Minimum thickness of a die peeled from a flat, rigidly held tape

A die lifted at its edge from a flat adhesive film is bent where it leaves the film. Peeling needs a certain bending moment at that line, and the same moment puts one face of the die in tension. The die comes off whole if the moment that peels it is smaller than the moment that breaks it. Both moments are derived here, and their comparison gives a minimum thickness.

1. Premises and conventions

The die is a flat plate of uniform thickness h. It is homogeneous, isotropic, free of initial stress and linearly elastic up to fracture, with Young's modulus E and Poisson's ratio ν. Its weight is left out of the balance.

The film lies on a flat vacuum chuck, which holds it so that it neither lifts nor stretches. The compliance of the film and its adhesive is set to zero. The bonded part of the die therefore stays flat, and the released part is built in at the peel front: deflection and slope are both zero there. The gap under the released part is open to the surrounding air, so the air pressures on the two faces of the die cancel.

The peel front is a straight line parallel to the lifted edge. All quantities are the same along this line, and the strain in its direction is zero. Forces, moments and energies are stated per unit width along the front. A moment per unit width has the unit N, and a force per unit width has the unit N/m.

The coordinate x runs from the front, x = 0, to the lifted edge, x = a, so a is the released length. The coordinate z is measured upward from the mid-plane of the die, and the film is below. The upward deflection of the mid-plane is w(x). Slopes are small, the released length is large compared with h, and deformation by transverse shear is left out.

The adhesion energy G is the work needed to separate a unit area of die from film, including the work dissipated in the adhesive during separation. It is taken as constant. The front advances when the mechanical energy released per unit of newly separated area, called Φ, reaches G.

The die breaks when its largest tensile stress reaches the strength σf. The edge is raised slowly, with its deflection δ prescribed, and inertia is left out. A length a₁ at the edge has already been released before lifting starts.

2. From curvature to stress and moment

A fibre at height z has the bending strain

εx = −z w″,

where w″ is the second derivative of w with respect to x. For a die bent away from the film w″ is positive, so the strain is tensile at negative z. The face in tension is the one that was bonded to the film.

The faces carry no load normal to the plate, so σz = 0. The strain along the front vanishes:

εy = (σy − ν σx)/E = 0, which gives σy = ν σx.

Inserting this in the strain along x gives

εx = (σx − ν σy)/E = (1 − ν²) σx/E.

Hence

σx = E′ εx, with E′ = E/(1 − ν²).

The modulus E′ is the plane-strain modulus. Since ν is smaller than 1, a tensile σx is larger than the accompanying σy, and σx is the stress to compare with σf.

The bending moment, counted positive when it bends the die away from the film, is

M = −∫ σx z dz = E′ w″ ∫ z² dz,

with both integrals running from −h/2 to h/2. The last integral is h³/12, so

M = D w″, with D = E′h³/12.

D is the bending stiffness per unit width. At the lower face, z = −h/2, the stress is

σ = E′ (h/2) w″ = E′ h M/(2D) = 6M/h².   (1)

The elastic energy per unit area of the plate follows from the same strains:

½ ∫ σx εx dz = ½ D (w″)² = M²/(2D).   (2)

3. Shape and energy of the released part

An upward force P per unit width acts at the edge x = a. Its moment about a section at x is

M(x) = P (a − x).

This moment is largest at the front, where it equals

M₀ = P a.

The bonded part is flat and has no bending stress in this model. By equation (1), the largest tensile stress in the whole die is therefore 6M₀/h², at the front and on the film side.

The deflection follows from D w″ = P (a − x). Two integrations with w = 0 and w′ = 0 at x = 0 give

w(x) = (P/D) (a x²/2 − x³/6).

At the edge the deflection is

δ = w(a) = P a³/(3D).   (3)

The stored energy per unit width is the integral of expression (2) over the released length:

U = ∫ P² (a − x)²/(2D) dx from 0 to a = P² a³/(6D).

To follow the energy at prescribed deflection, P must be replaced by δ. Equation (3) gives P = 3Dδ/a³, and so

U = 3Dδ²/(2a³).   (4)

4. Energy released when the front advances

Let the front advance by da while δ is held fixed. The edge does not move, so the edge force does no work during this step. The energy made available is the loss of stored energy:

Φ = −∂U/∂a at fixed δ = 9Dδ²/(2a⁴).   (5)

Inserting δ = P a³/(3D) gives

Φ = P² a²/(2D) = M₀²/(2D).   (6)

The released length and the force enter through their product alone, which is the moment at the front.

The same value results if the force is held fixed during the small advance. The edge then moves and the force does work. The quantity whose decrease counts is the potential energy

U − Pδ = P² a³/(6D) − P² a³/(3D) = −P² a³/(6D).

Its negative derivative with respect to a, at fixed P, is P²a²/(2D), in agreement with equation (6).

A third check replaces the edge force by a pure moment M at the edge. The moment is then uniform over the released length, the stored energy is M²a/(2D), and the edge rotates by θ = M a/D. The potential energy is

M²a/(2D) − Mθ = −M²a/(2D),

and its negative derivative at fixed M is M²/(2D). The relation between Φ and the moment at the front is thus the same for both ways of lifting.

5. The moment that peels and the stress it causes

Peeling requires Φ = G. Equation (6) then gives the peeling moment

Mp = √(2DG) = √(E′ G h³/6).   (7)

Equation (1) turns this moment into the tensile stress at the front:

σp = 6Mp/h² = (6/h²) √(E′ G h³/6).

Taking the factor 6/h² under the root gives 36/h⁴ times E′Gh³/6, which is 6E′G/h. Therefore

σp = √(6E′G/h).   (8)

A thinner die needs a smaller moment to peel, because Mp varies as h^(3/2). Its stress is nevertheless higher, because the stress per unit moment varies as 1/h². The product of the two factors leaves the dependence h^(−1/2) of equation (8).

6. What happens as the edge is raised

While the front is still at a₁, equation (3) gives the front moment

M₀ = P a₁ = 3Dδ/a₁².

It grows in proportion to δ, and so does the largest tensile stress. If the die does not break first, the front starts to move when M₀ reaches Mp, at the deflection

δ₁ = Mp a₁²/(3D).

After that, equation (5) with Φ = G fixes the released length at each deflection:

a⁴ = 9Dδ²/(2G).   (9)

This equilibrium is stable. At fixed δ, the available energy Φ falls as a⁻⁴ when the front advances, while the required energy G stays constant. A further advance would release less energy than it needs. Slow lifting therefore moves the front gradually.

During this motion the front moment stays at Mp, because Φ stays at G. The force falls as P = Mp/a, while the largest stress remains σp. A die that survives the start of peeling therefore also survives its continuation, as long as the premises hold, including small slopes and a bonded part that keeps the front built in.

Control of the deflection matters here. With a constant force P, the front moment Pa would grow as the front advances, and the stress would rise above σp. The criterion below applies to peeling with controlled deflection.

7. The minimum thickness

The moment that breaks the die follows from equation (1) with σ = σf:

Mb = σf h²/6.   (10)

As the edge is raised, the front moment increases from zero. Whichever of Mp and Mb is smaller is reached first. The die peels before breaking if and only if Mp < Mb, which is the same as σp < σf:

√(6E′G/h) < σf.

Both sides are positive, so squaring preserves the inequality. Multiplication by h and division by σf² give

h > hmin, with hmin = 6E′G/σf².   (11)

At h = hmin peeling and breaking are reached at the same load, so the inequality is strict. Below hmin the die breaks before the front moves.

The units confirm the form: E′ in N/m² times G in N/m, divided by σf² in N²/m⁴, leaves a length in m.

The released length has cancelled. A longer initial release lowers the force needed at the edge, but it leaves the front moment at peeling, and hence hmin, unchanged.

8. Using the criterion

The ratio of strength to peel stress follows from equations (8) and (11):

σf/σp = √(h/hmin).   (12)

If the strength is to exceed the peel stress by a factor S, the thickness must be S² hmin. A factor of 2 in stress thus requires four times the minimum thickness.

For a fixed die thickness, the same criterion becomes an upper limit on the adhesion energy:

G < Gmax, with Gmax = σf² h/(6E′).   (13)

Halving the adhesion energy halves hmin. Halving the strength makes hmin four times as large. The strength that enters is that of the face on the film side, since this is the face in tension.

9. Numerical illustration: a glass die on a vacuum-held film

Consider a model glass die with an assumed Young's modulus of 70 GPa, an assumed Poisson's ratio of 0.2 and an assumed strength of 200 MPa on its film side. The assumed adhesion energy of the film is 5 J/m². The die is 100 µm thick and 5 mm wide along the peel front, and a length of 2 mm at its edge has already been released. The results belong to this model system.

The plane-strain modulus is

E′ = E/(1 − ν²) = 72.9 GPa.

Equation (11) gives the minimum thickness

hmin = 6E′G/σf² = 54.7 µm.

The die is thicker than this, so it peels before it breaks. Equation (8) gives its stress at the peel front:

σp = √(6E′G/h) = 148 MPa.

This is below the assumed strength, and the ratio σf/σp is 1.35. For this thickness, equation (13) sets the upper limit of the adhesion energy at 9.14 J/m².

The load at the start of peeling follows from the bending stiffness D = 0.00608 N·m. The peeling moment is Mp = √(2DG) = 0.247 N per unit width, against a breaking moment Mb = 0.333 N. Dividing Mp by the released length and multiplying by the die width gives a total edge force of 0.616 N. The edge has then been raised by δ₁ = 54.1 µm.

The slope at the edge is w′(a) = Mp a₁/(2D) = 0.0406. Its square, which the small-slope relation for the curvature drops against 1, is 0.00165.

A die of 40 µm with the same assumed properties is thinner than hmin. Peeling it would require a stress of 234 MPa at the front, which exceeds the assumed strength. This thinner die breaks before it peels.

The stress σp needed for peeling is compared with the strength σf over a range of die thicknesses h, with E′ = 72.9 GPa, G = 5 J/m² and σf = 200 MPa held fixed. The peel stress falls as the die gets thicker and meets the strength at hmin = 54.7 µm. To the left of this crossing the die breaks before it peels, and to the right it peels before it breaks.

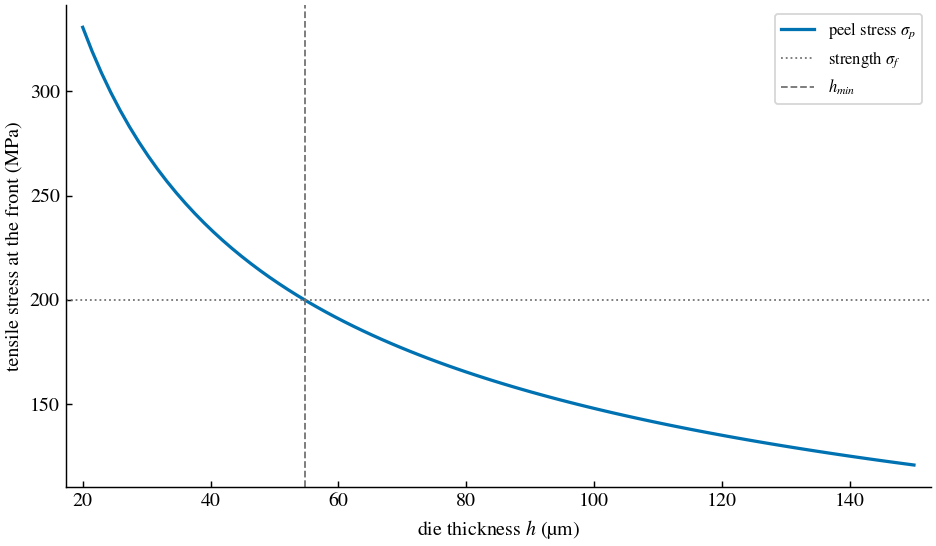

